## Question

**How can one attractive potential give a runaway ground state, paired excited levels and weakened absorption?**

I treat an electron and a hole in a thin wire as a one-dimensional pair with relative coordinate $z$ and Loudon's potential

$$V(z)=-\frac{e^2}{4\pi\varepsilon\varepsilon_0\,(|z|+R)} .$$

The statement I am trying to understand has three parts. For $R\to0$ the ground-state binding energy diverges as $4\,\mathrm{Ry}^*\ln^2(a_B/R)$. The excited even and odd states pair up at $\mathrm{Ry}^*/n^2$. The Sommerfeld factor of allowed transitions is below 1, although the potential attracts. Is there a model small enough to solve by hand that shows why these belong together? My example is a Si nanowire of 1.5 nm diameter.

## Answer

Yes: a single contact well. It binds one state, pushes every other even state away from $z=0$, and thereby produces all three effects. The Coulomb tail then puts the pairs at $\mathrm{Ry}^*/n^2$.

### Conventions

I take one electron subband and one hole subband, both parabolic, with reduced mass $\mu$ and the same $\varepsilon$ everywhere. Energies are counted from the pair's subband edge. With

$$a_B=\frac{4\pi\varepsilon\varepsilon_0\hbar^2}{\mu e^2},\qquad \mathrm{Ry}^*=\frac{\hbar^2}{2\mu a_B^2},\qquad x=\frac{z}{a_B},\qquad r=\frac{R}{a_B},$$

and energy $\epsilon$ in units of $\mathrm{Ry}^*$, the equation is

$$-\psi''-\frac{2}{|x|+r}\,\psi=\epsilon\,\psi .$$

In an allowed transition the strength is proportional to $|\psi(0)|^2$, so only even states contribute. The Sommerfeld factor $S(k)$ is $|\psi(0)|^2$ for an even state of energy $\epsilon=k^2$ whose amplitude at large $|x|$ is 1. Without attraction the state is $\cos kx$ and $S=1$.

### The smallest model: one contact

Let $r<1$ and $L=\ln(1/r)=\ln(a_B/R)$. The area of the attraction out to $|x|=1-r$ is

$$2\int_0^{1-r}\frac{2\,dx}{x+r}=4L .$$

Put this whole area at one point and drop the rest:

$$-\psi''-4L\,\delta(x)\,\psi=\epsilon\,\psi .$$

Moving the outer limit by a fixed factor adds a constant to $L$ and leaves the leading logarithm alone. For even states the contact requires $\psi'(0^+)=-2L\,\psi(0)$.

**Ground state.** The function $e^{-\kappa|x|}$ satisfies this for $\kappa=2L$. Hence

$$E_b=4L^2\,\mathrm{Ry}^*=4\,\mathrm{Ry}^*\ln^2(a_B/R).$$

**Sommerfeld factor.** The even waves are $\cos(k|x|+\theta)$ with $\tan\theta=2L/k$, so

$$S=\cos^2\theta=\frac{k^2}{k^2+4L^2}<1 .$$

**Pairing.** For $L\to\infty$ the phase $\theta$ tends to $\pi/2$, and the even wave becomes $-\sin k|x|$. Up to sign, that is the odd wave $\sin kx$ on each half-line. To see discrete pairs, add hard walls at $|x|=\ell$. The positive levels then obey

$$\text{odd: } k\ell=n\pi,\qquad \text{even: } \tan k\ell=\frac{k}{2L}.$$

Each even level above the contact state descends onto an odd one as $L$ grows.

So the three effects have one origin. A strong contact forces a node on the excited even states. The node lowers $|\psi(0)|^2$ and removes the difference between even and odd.

### Numbers for the wire

I use $\varepsilon=$ 11.7 (Si at 300 K, compiled value, Ioffe Institute), an assumed reduced mass of 0.1 electron masses, and the assumption that $R$ equals the wire radius. The results below belong to this model wire.

- $a_B=$ 6.19 nm and $\mathrm{Ry}^*=$ 9.94 meV
- $R/a_B=$ 0.121 and $L=$ 2.11
- contact binding energy: 177 meV
- contact Sommerfeld factor at $k=1$, which is one $\mathrm{Ry}^*$ above the edge: 0.0531
- with walls at an assumed $\ell=\pi$, the first odd level lies at $1\,\mathrm{Ry}^*$ and its even partner at 1.17 $\mathrm{Ry}^*$

### Loudon's full problem

Write $\epsilon=-1/\lambda^2$, $y=|x|+r$ and $\zeta=2y/\lambda$. The equation becomes Whittaker's,

$$\frac{d^2w}{d\zeta^2}=\left(\frac14-\frac{\lambda}{\zeta}\right)w ,$$

and for $0<\lambda<1$ its decaying solution is

$$w=\Gamma(1-\lambda)\,W_{\lambda,1/2}(\zeta)=e^{-\zeta/2}\int_0^\infty e^{-s}\left(1+\frac{\zeta}{s}\right)^{\lambda}ds .$$

To check this, call the integrand including its prefactor $g$. Then

$$\partial_\zeta^2g-\frac g4+\frac{\lambda g}{\zeta}=\partial_s\!\left[-\frac{\lambda s\,g}{\zeta(s+\zeta)}\right],$$

and the bracket vanishes at both ends of the integral. Even states need $w'(r)=0$ and odd states need $w(r)=0$, where the prime is the derivative with respect to $y$:

$$w'(y)=e^{-\zeta/2}\int_0^\infty e^{-s}\left(1+\frac{\zeta}{s}\right)^{\lambda}\left[\frac{2}{s+\zeta}-\frac1\lambda\right]ds .$$

**Small $R$.** Two pieces are needed for $\zeta\to0$. The first is $\int_0^\infty e^{-s}ds/(s+\zeta)\to-\ln\zeta-\gamma$, with Euler's constant $\gamma$. The second is the remainder, which with $v=s/(s+\zeta)$ becomes

$$\int_0^1\frac{v^{-\lambda}-1}{1-v}\,dv=-\Psi(1-\lambda)-\gamma ,$$

where $\Psi$ is the digamma function. Together they give

$$w'(r)\to-2\left[\ln\frac{2r}{\lambda}+\Psi(1-\lambda)+2\gamma+\frac1{2\lambda}\right].$$

This form continues analytically to $\lambda>1$, apart from the poles at $\lambda=1,2,\dots$

**Ground state.** Here $\lambda\to0$ and $\Psi(1-\lambda)\to-\gamma$, so the even condition reads

$$\frac1\lambda=2\left[L-\ln\frac2\lambda-\gamma\right].$$

The term $\ln(2/\lambda)$ grows only as $\ln L$. Therefore $1/\lambda\to2L$ to leading logarithm, and $E_b=\mathrm{Ry}^*/\lambda^2$ has the same leading term as the contact model.

**Pairs.** Near $\lambda=n+\delta$ the digamma function behaves as $1/\delta$. The even condition gives $\delta\to1/L$. For odd states, integrating $w'$ from $w(0)=1$ gives $1-2r/\delta=0$, so $\delta\to2r$. Both shifts vanish with $R$, and both binding energies tend to $\mathrm{Ry}^*/n^2$.

The next table uses the small-$R$ even condition, and $\delta=2r$ for the odd state. The last two columns are the $n=1$ binding energies in $\mathrm{Ry}^*$.

| $R/a_B$ | ground state: $E_b/(4L^2\,\mathrm{Ry}^*)$ | odd, $n=1$ | even, $n=1$ |
|---|---|---|---|
| $10^{-3}$ | 0.309 | 0.996 | 0.724 |
| $10^{-6}$ | 0.490 | 1.00 | 0.855 |
| $10^{-12}$ | 0.668 | 1.00 | 0.927 |
| $10^{-24}$ | 0.800 | 1.00 | 0.964 |

The ground-state ratio and the even level approach 1 logarithmically, the odd level linearly in $R$.

**Sommerfeld factor, for any $R>0$.** Let $q^2(x)=k^2+2/(x+r)$ on $x>0$, so that $\psi''=-q^2\psi$, and define

$$Q=\psi^2+\frac{\psi'^2}{q^2},\qquad Q'=\psi'^2\,\frac{d}{dx}\frac1{q^2}\ge0 .$$

An even state has $\psi'(0)=0$, hence $Q(0)=\psi(0)^2$. At large $x$, $Q$ tends to the squared amplitude, which is 1. Since $\psi'$ is not zero everywhere, $Q$ rises in between and $S<1$ for every $k>0$. The attraction speeds the pair up near $x=0$, and the even wave has a smaller amplitude there.

**Its value.** Set $\lambda=i/k$ in $w$, which makes it an outgoing wave. Its squared amplitude at large $y$ is

$$C=e^{\pi/k}\,|\Gamma(1-i/k)|^2=\frac{2\pi/k}{1-e^{-2\pi/k}} .$$

The even state is proportional to the imaginary part of $w(y)\,\overline{w'(r)}$. The Wronskian of $w$ and $\overline w$ fixes its value at $y=r$, with the result

$$S=\frac{k^2C}{|w'(r)|^2} .$$

For small $r$ the same Wronskian gives $\mathrm{Im}\,w'(r)\to kC$, and the small-$R$ form above gives the real part:

$$S\to\frac{C\,k^2}{C^2k^2+4\Lambda^2},\qquad \Lambda=L-\ln 2k-\mathrm{Re}\,\Psi(1-i/k)-2\gamma .$$

Setting $C=1$ and $\Lambda=L$ returns the contact formula. At fixed $k$ both factors vanish as $1/L^2$, and the Coulomb tail multiplies the leading term by $C$.

### Side by side for the model wire

The Loudon column uses the integral for $w'(r)$ at the wire's own $R/a_B$, without the small-$R$ expansion.

| | contact model | Loudon potential |
|---|---|---|
| ground-state binding energy (meV) | 177 | 47.6 |
| $S$ at $k=1$ | 0.0531 | 0.265 |

At this radius the contact model binds too strongly and suppresses the absorption at $k=1$ too much. What it shares with Loudon's problem is the leading logarithm of the ground state, the node that pairs the excited levels, and $S<1$. The spacing $\mathrm{Ry}^*/n^2$ comes from the Coulomb tail.

How does the weakening of the absorption change with the pair's energy $k^2$ above the subband edge? The plot shows $S$ against $k$ for both models of the wire, with $R/a_B=$ 0.121 held fixed. Both curves rise with $k$ but stay below 1 over the whole range shown, and the contact model lies below Loudon's potential throughout.

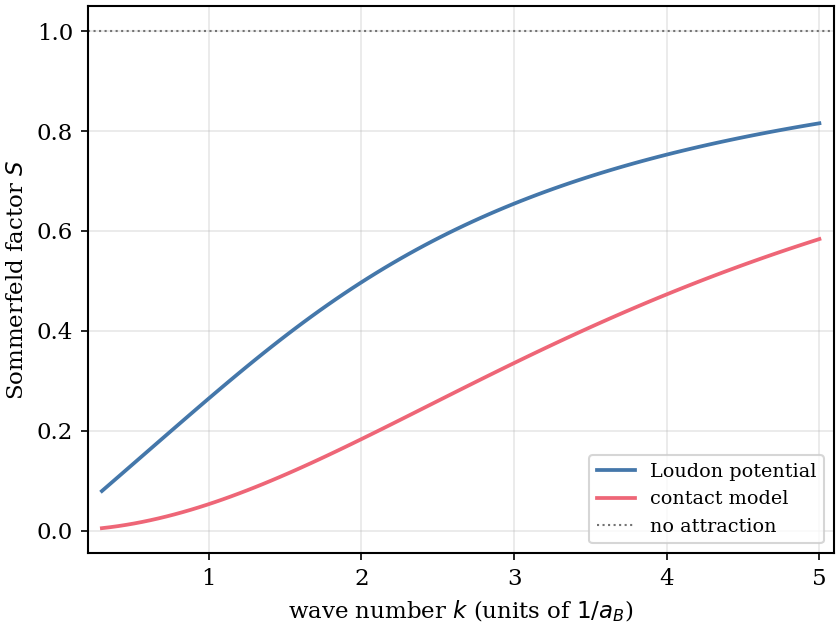

